# Appendix. The Karplus–Pople formula for paramagnetic shielding

## Conventions and premises

SI units are used. The electron has charge $-e$ and mass $m_e$, and $\mu_{\mathrm B}=e\hbar/2m_e$. The dimensionless orbital angular momentum about a point $G$ is $\mathbf l^G=(\mathbf r-\mathbf R_G)\times\mathbf p/\hbar$. A fixed nucleus $A$ with magnetic moment $\mathbf m$ lies in a uniform field $\mathbf B_0$. The shielding tensor is defined by the bilinear part of the electronic energy, $\sum_{\alpha\beta}m_\alpha\sigma_{\alpha\beta}B_{0\beta}$, so that a negative contribution deshields. The isotropic shielding is one third of the trace.

The model rests on five premises.

1. The electrons are nonrelativistic and move independently in a fixed effective potential. The ground state is a closed shell, with real, doubly occupied orbitals $i$ separated by a gap from the empty orbitals $a$.
2. The valence basis is real and is treated as orthonormal. Hydrogen carries one $s$ orbital. Every other atom carries one $s$ orbital and three $np$ orbitals with a common radial function. All atoms use parallel axes.
3. The Hamiltonian couples orbitals on the same atom or on bonded atoms, and the bonds form no ring. In the field-dependent basis of Problem 2, the effect of $\mathbf B_0$ on the two-centre elements is taken to be one phase factor per bond.
4. Of the coupling to $\mathbf m$, the one-centre integrals on $A$ are kept and all others are set to zero.
5. Every excitation energy $\varepsilon_a-\varepsilon_i$ is replaced by one average value $\Delta E>0$.

## Problem 1. The magnetic perturbations

*Find the terms of the one-electron Hamiltonian that are linear in $\mathbf B_0$ or in $\mathbf m$.*

**Solution.** With gauge origin $G$ and $\mathbf r_A=\mathbf r-\mathbf R_A$, the vector potential is

$$\mathbf A=\mathbf A_0+\frac{\mu_0}{4\pi}\frac{\mathbf m\times\mathbf r_A}{r_A^3},\qquad \mathbf A_0(\mathbf r)=\tfrac12\mathbf B_0\times(\mathbf r-\mathbf R_G).$$

Both parts are free of divergence, so the linear term of $(\mathbf p+e\mathbf A)^2/2m_e$ is $(e/m_e)\mathbf A\cdot\mathbf p$. Cycling the scalar triple products gives

$$V=\mu_{\mathrm B}\,\mathbf B_0\cdot\mathbf l^G+\frac{\mu_0\mu_{\mathrm B}}{2\pi}\,\frac{\mathbf m\cdot\mathbf l^A}{r_A^3}.\tag{1}$$

The spin Zeeman operator annihilates the closed-shell singlet, so electron spin adds no bilinear energy. Two orbital contributions remain. The diamagnetic shielding is the bilinear part of the expectation value of $e^2A^2/2m_e$. The paramagnetic shielding, which is the quantity sought here, is the cross term of $V$ in second order.

## Problem 2. Reduction to one-centre matrices

*Attach to each orbital $\chi$ on atom $B$ the London factor $\exp[-ie\mathbf A_0(\mathbf R_B)\cdot\mathbf r/\hbar]$, and find the matrix of the perturbation.*

**Solution.** Differentiating the factor gives

$$(\mathbf p+e\mathbf A_0)\,e^{-ie\mathbf A_0(\mathbf R_B)\cdot\mathbf r/\hbar}\chi=e^{-ie\mathbf A_0(\mathbf R_B)\cdot\mathbf r/\hbar}\left[\mathbf p+\tfrac e2\mathbf B_0\times(\mathbf r-\mathbf R_B)\right]\chi .$$

Between two orbitals of atom $B$ the factors cancel, so Eq. (1) applies with $G$ moved to $B$.

The bond phases of premise 3 can be removed. Start at any atom and move outward. Since there is no ring, each new atom is reached through a single bond, and a common phase given to its orbitals cancels the factor of that bond. The one-centre blocks are unchanged.

Angular momentum about an atom annihilates its $s$ orbital and leaves radial functions unaffected. From $l_z=-i(x\partial_y-y\partial_x)$ one finds $l_zp_x=ip_y$, $l_zp_y=-ip_x$ and $l_zp_z=0$. With the cyclic counterparts, the matrices in a $p$ shell are

$$(\ell_\alpha)_{\beta\gamma}=-i\epsilon_{\alpha\beta\gamma},$$

where $\epsilon$ is the Levi-Civita symbol. Let $\ell^B_\alpha$ be the matrix in the full basis that equals $\ell_\alpha$ in the $p$ block of $B$ and is zero elsewhere, and put $L_\alpha=\sum_B\ell^B_\alpha$. By premise 4 the factor $r_A^{-3}$ becomes the radial average $\langle r^{-3}\rangle_{np}$ on $A$. Hence

$$V=\mu_{\mathrm B}\sum_\alpha B_{0\alpha}L_\alpha+\frac{\mu_0\mu_{\mathrm B}}{2\pi}\langle r^{-3}\rangle_{np}\sum_\alpha m_\alpha\ell^A_\alpha .\tag{2}$$

The gauge origin no longer appears.

## Problem 3. Closure

*Express the diagonal components of the paramagnetic shielding through the charge and bond-order matrix $P=2\sum_i|i\rangle\langle i|$.*

**Solution.** With two electrons in each occupied orbital, the second-order energy is

$$E^{(2)}=-2\sum_{i,a}\frac{|\langle a|V|i\rangle|^2}{\varepsilon_a-\varepsilon_i}.$$

Both matrices in Eq. (2) are Hermitian and purely imaginary, so the two cross terms are real and equal. The coefficient of $m_\alpha B_{0\alpha}$ is therefore

$$\sigma^{\mathrm{para}}_{\alpha\alpha}=-\frac{2\mu_0\mu_{\mathrm B}^2}{\pi}\langle r^{-3}\rangle_{np}\sum_{i,a}\frac{\langle i|L_\alpha|a\rangle\langle a|\ell^A_\alpha|i\rangle}{\varepsilon_a-\varepsilon_i}.$$

Premise 5 takes the denominator out of the sum. Closure in the valence basis gives $\sum_a|a\rangle\langle a|=1-P/2$, so the numerators add up to $\tfrac14\operatorname{tr}[PL_\alpha(2-P)\ell^A_\alpha]$. Thus

$$\sigma^{\mathrm{para}}_{\alpha\alpha}=-Kq_\alpha,\qquad K=\frac{\mu_0\mu_{\mathrm B}^2}{2\pi\,\Delta E}\langle r^{-3}\rangle_{np},\qquad q_\alpha=\operatorname{tr}\!\left[PL_\alpha(2-P)\ell^A_\alpha\right].\tag{3}$$

Both $K$ and $q_\alpha$ are dimensionless, and the empty orbitals have been eliminated.

## Problem 4. The Karplus–Pople formula

*Evaluate the trace in Eq. (3) and form the isotropic average.*

**Solution.** Let $P^{AB}$ be the $3\times3$ block whose element $P^{AB}_{\beta\gamma}$ connects $p_\beta$ on $A$ with $p_\gamma$ on $B$. Since $P$ is real and symmetric, $P^{BA}=(P^{AB})^{\mathsf T}$. Matrices $\ell^B_\alpha$ on different atoms have zero product, so

$$q_z=2\operatorname{tr}\!\left(P^{AA}\ell_z^2\right)-\sum_B\operatorname{tr}\!\left[P^{AB}\ell_z(P^{AB})^{\mathsf T}\ell_z\right],$$

where the sum includes $B=A$. In the first term $\ell_z^2=\operatorname{diag}(1,1,0)$. The second involves the $xy$ sub-block $T$ of $P^{AB}$, for which

$$\ell_zT^{\mathsf T}\ell_z=\begin{pmatrix}T_{yy}&-T_{xy}\\-T_{yx}&T_{xx}\end{pmatrix}.$$

This is the adjugate of $T$, so the trace of its product with $T$ is $2\det T$. Therefore

$$q_z=2\left(P^{AA}_{xx}+P^{AA}_{yy}\right)-2\sum_B\left(P^{AB}_{xx}P^{AB}_{yy}-P^{AB}_{xy}P^{AB}_{yx}\right),\tag{4}$$

and $q_x$ and $q_y$ follow by cyclic permutation. Writing $\tfrac13(q_x+q_y+q_z)=\sum_BQ_{AB}$ gives, under premises 1–5,

$$\boxed{\sigma_{\mathrm{para}}(A)=-\frac{\mu_0\mu_{\mathrm B}^2}{2\pi\,\Delta E}\,\langle r^{-3}\rangle_{np}\sum_BQ_{AB}}\tag{5}$$

with

$$\begin{aligned}Q_{AB}={}&\tfrac43\delta_{AB}\,(P_{xx}+P_{yy}+P_{zz})-\tfrac23\,(P_{xx}P_{yy}+P_{yy}P_{zz}+P_{zz}P_{xx})\\&+\tfrac23\,(P_{xy}P_{yx}+P_{yz}P_{zy}+P_{zx}P_{xz}).\end{aligned}\tag{6}$$

Every element in Eq. (6) belongs to the block $P^{AB}$. Hydrogen atoms have no $p$ block and contribute no term to the sum.

## Problem 5. Empty and filled shells

*Show that $Q_{AB}$ is independent of the orientation of the axes, that $Q_{AA}\ge0$, and that $\sigma_{\mathrm{para}}(A)$ vanishes for an empty or filled $p$ shell on $A$.*

**Solution.** Equation (6) can be written

$$Q_{AB}=\tfrac43\delta_{AB}\operatorname{tr}P^{AB}-\tfrac13\left\{(\operatorname{tr}P^{AB})^2-\operatorname{tr}\!\left[(P^{AB})^2\right]\right\}.$$

A common rotation of the axes is a similarity transformation of each block and preserves these traces. We may therefore choose axes that diagonalise the symmetric block $P^{AA}$. Its eigenvalues $n_1,n_2,n_3$ lie between 0 and 2, because $P/2$ is a projector. In these axes

$$Q_{AA}=\tfrac13\sum_{j\ne k}n_j(2-n_k),\tag{7}$$

where the sum runs over the six ordered pairs. Each term is the population of one $p$ orbital times the vacancy of another, so $Q_{AA}\ge0$.

All terms vanish if every $n_j$ is 0 or every $n_j$ is 2. There is no other zero: if $Q_{AA}=0$ and $n_1>0$, then $n_2=n_3=2$, which in turn forces $n_1=2$.

For the remaining terms, take the diagonal element of $P^2=2P$ for the orbital $j$:

$$\sum_{\nu\ne j}P_{j\nu}^2=n_j(2-n_j),$$

where $\nu$ runs over the whole basis. For an empty or filled shell the right side is zero. All blocks $P^{AB}$ with $B\ne A$ then vanish, and so does $\sigma_{\mathrm{para}}(A)$.

## Problem 6. Ethane, ethylene and acetylene

*Assume ideal $sp^3$, $sp^2$ and $sp$ hybrids, respectively, and nonpolar localised bonds. Find $q_\alpha$ and $\sum_BQ_{AB}$ for a carbon atom $A$.*

**Solution.** Each carbon has four orthonormal valence orbitals, either hybrids or pure $p$ orbitals. Each of these, $u$, forms a doubly occupied bond orbital $(u+v)/\sqrt2$ with one partner $v$ on a neighbouring atom. Every valence orbital of the molecule is used once, so

$$P=1+\sum_{\text{bonds}}\left(|u\rangle\langle v|+|v\rangle\langle u|\right).$$

This is the ground state of the Hamiltonian $-\tfrac12\Delta E\,(P-1)$, which couples bonded atoms and has all excitation energies equal to $\Delta E$, in agreement with premises 3 and 5.

The bond sum has no one-centre elements. Hence $P^{AA}$ is the unit matrix, and Eq. (7) gives $Q_{AA}=2$ in all three molecules.

Let the $z$ axis point from $A$ to the other carbon, $B$. The hybrids of the C–C $\sigma$ bond are

$$u=\sqrt{1-\lambda}\;s^A+\sqrt\lambda\;p_z^A,\qquad v=\sqrt{1-\lambda}\;s^B-\sqrt\lambda\;p_z^B,$$

where the $p$ fraction $\lambda$ is $3/4$, $2/3$ or $1/2$. They give $P^{AB}_{zz}=-\lambda$. Let $b_x$ and $b_y$ equal 1 when the $p_x$ or $p_y$ orbitals form a $\pi$ bond, and 0 otherwise. Ethylene is placed in the $yz$ plane. Then

$$P^{AB}=\operatorname{diag}(b_x,\,b_y,\,-\lambda),$$

and Eqs. (4) and (6) give

$$q_x=2(1+\lambda b_y),\qquad q_y=2(1+\lambda b_x),\qquad q_z=2(1-b_xb_y),$$

$$Q_{AB}=\tfrac23\left[\lambda(b_x+b_y)-b_xb_y\right].$$

| Molecule | $\lambda$ | $b_x,b_y$ | $q_x$ | $q_y$ | $q_z$ | $Q_{AB}$ | $Q_{AA}+Q_{AB}$ |
|---|---|---|---|---|---|---|---|
| Ethane | 3/4 | 0, 0 | 2 | 2 | 2 | 0 | 2 |
| Ethylene | 2/3 | 1, 0 | 2 | 10/3 | 2 | 4/9 | 22/9 |
| Acetylene | 1/2 | 1, 1 | 3 | 3 | 0 | 0 | 2 |

In ethane $Q_{AB}$ vanishes because there is no $\pi$ bond. In ethylene the product of the $\sigma$ and $\pi$ bond orders makes it positive. In acetylene the two $\sigma$–$\pi$ products cancel the $\pi$–$\pi$ product.

The zero of $q_z$ in acetylene also follows from axial symmetry. There $L_z$ commutes with $P$, so the trace in Eq. (3) contains the factor $P(2-P)=0$.

## Problem 7. The carbon-13 shieldings

*Take a $2p$ radial function proportional to $r\,e^{-\zeta r/a_0}$, where $a_0$ is the Bohr radius, with an assumed exponent $\zeta$ = 1.6 for all three molecules. (a) Evaluate the $^{13}\mathrm C$ paramagnetic shieldings for an assumed common $\Delta E$ = 10 eV. (b) Keep this value for ethane and assume $\Delta E'$ = 8 eV for the two unsaturated molecules. In both cases find the paramagnetic shift from ethane, defined as $\delta=\sigma_{\mathrm{para}}(\text{ethane})-\sigma_{\mathrm{para}}$.*

**Solution.** With $\kappa=2\zeta/a_0$, the radial average is

$$\langle r^{-3}\rangle_{2p}=\frac{\int_0^\infty r\,e^{-\kappa r}\,dr}{\int_0^\infty r^4e^{-\kappa r}\,dr}=\frac{\kappa^3}{24}=\frac{\zeta^3}{3a_0^3},$$

which equals 1.37 $a_0^{-3}$.

(a) Equation (3) gives $K$ = 98.9 ppm. The results of Problem 6 then yield the following values for the model, all in ppm.

| Molecule | $\sigma^{\mathrm{para}}_{xx}$ | $\sigma^{\mathrm{para}}_{yy}$ | $\sigma^{\mathrm{para}}_{zz}$ | $\sigma_{\mathrm{para}}$ | $\delta$ |
|---|---|---|---|---|---|
| Ethane | -197.8 | -197.8 | -197.8 | -197.8 | 0 |
| Ethylene | -197.8 | -329.7 | -197.8 | -241.8 | 44.0 |
| Acetylene | -296.8 | -296.8 | 0 | -197.8 | 0 |

Ethylene is deshielded relative to ethane by four ninths of $K$. The whole difference comes from the $yy$ component, for which the field lies in the molecular plane and perpendicular to the C=C bond. Acetylene has the same isotropic value as ethane, because its change of $-K$ in each perpendicular component is offset by an opposite change, twice as large, along the axis.

(b) The prefactor for the unsaturated molecules becomes $K'=K\,\Delta E/\Delta E'$ = 124 ppm, and Eq. (5) gives

$$\delta(\text{acetylene})=2(K'-K),\qquad \delta(\text{ethylene})=2(K'-K)+\tfrac49K'.$$

The model shifts are 49.5 ppm for acetylene and 104.4 ppm for ethylene. For any common $\Delta E'<\Delta E$ these expressions give $0<\delta(\text{acetylene})<\delta(\text{ethylene})$. In the model the triply bonded carbon thus lies between the singly and doubly bonded ones: the lower excitation energy separates it from ethane, and the bond-order term $Q_{AB}$ separates it from ethylene.

Both shifts rise as the excitation energy is lowered, with ethylene always $\tfrac49K'$ above acetylene, in the plot of $\delta$ against $\Delta E'$ for fixed $\zeta$ = 1.6 and $\Delta E$ = 10 eV in ethane. At the right edge, where $\Delta E'=\Delta E$ as in part (a), the shift of acetylene vanishes and ethylene keeps the 44.0 ppm due to $Q_{AB}$ alone. The vertical line marks the value $\Delta E'$ = 8 eV assumed in part (b).

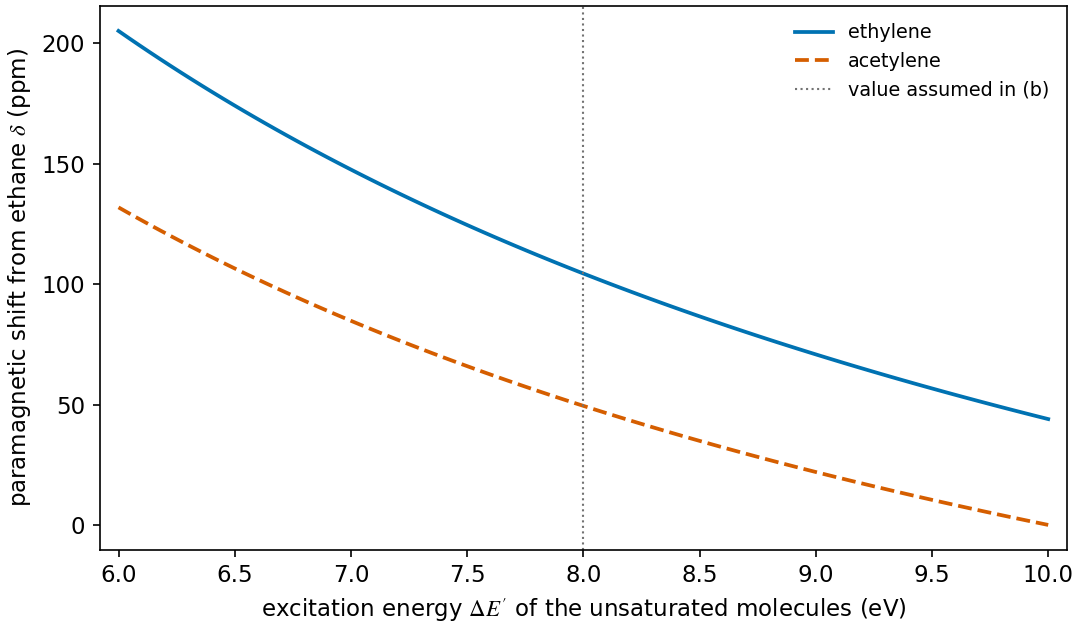

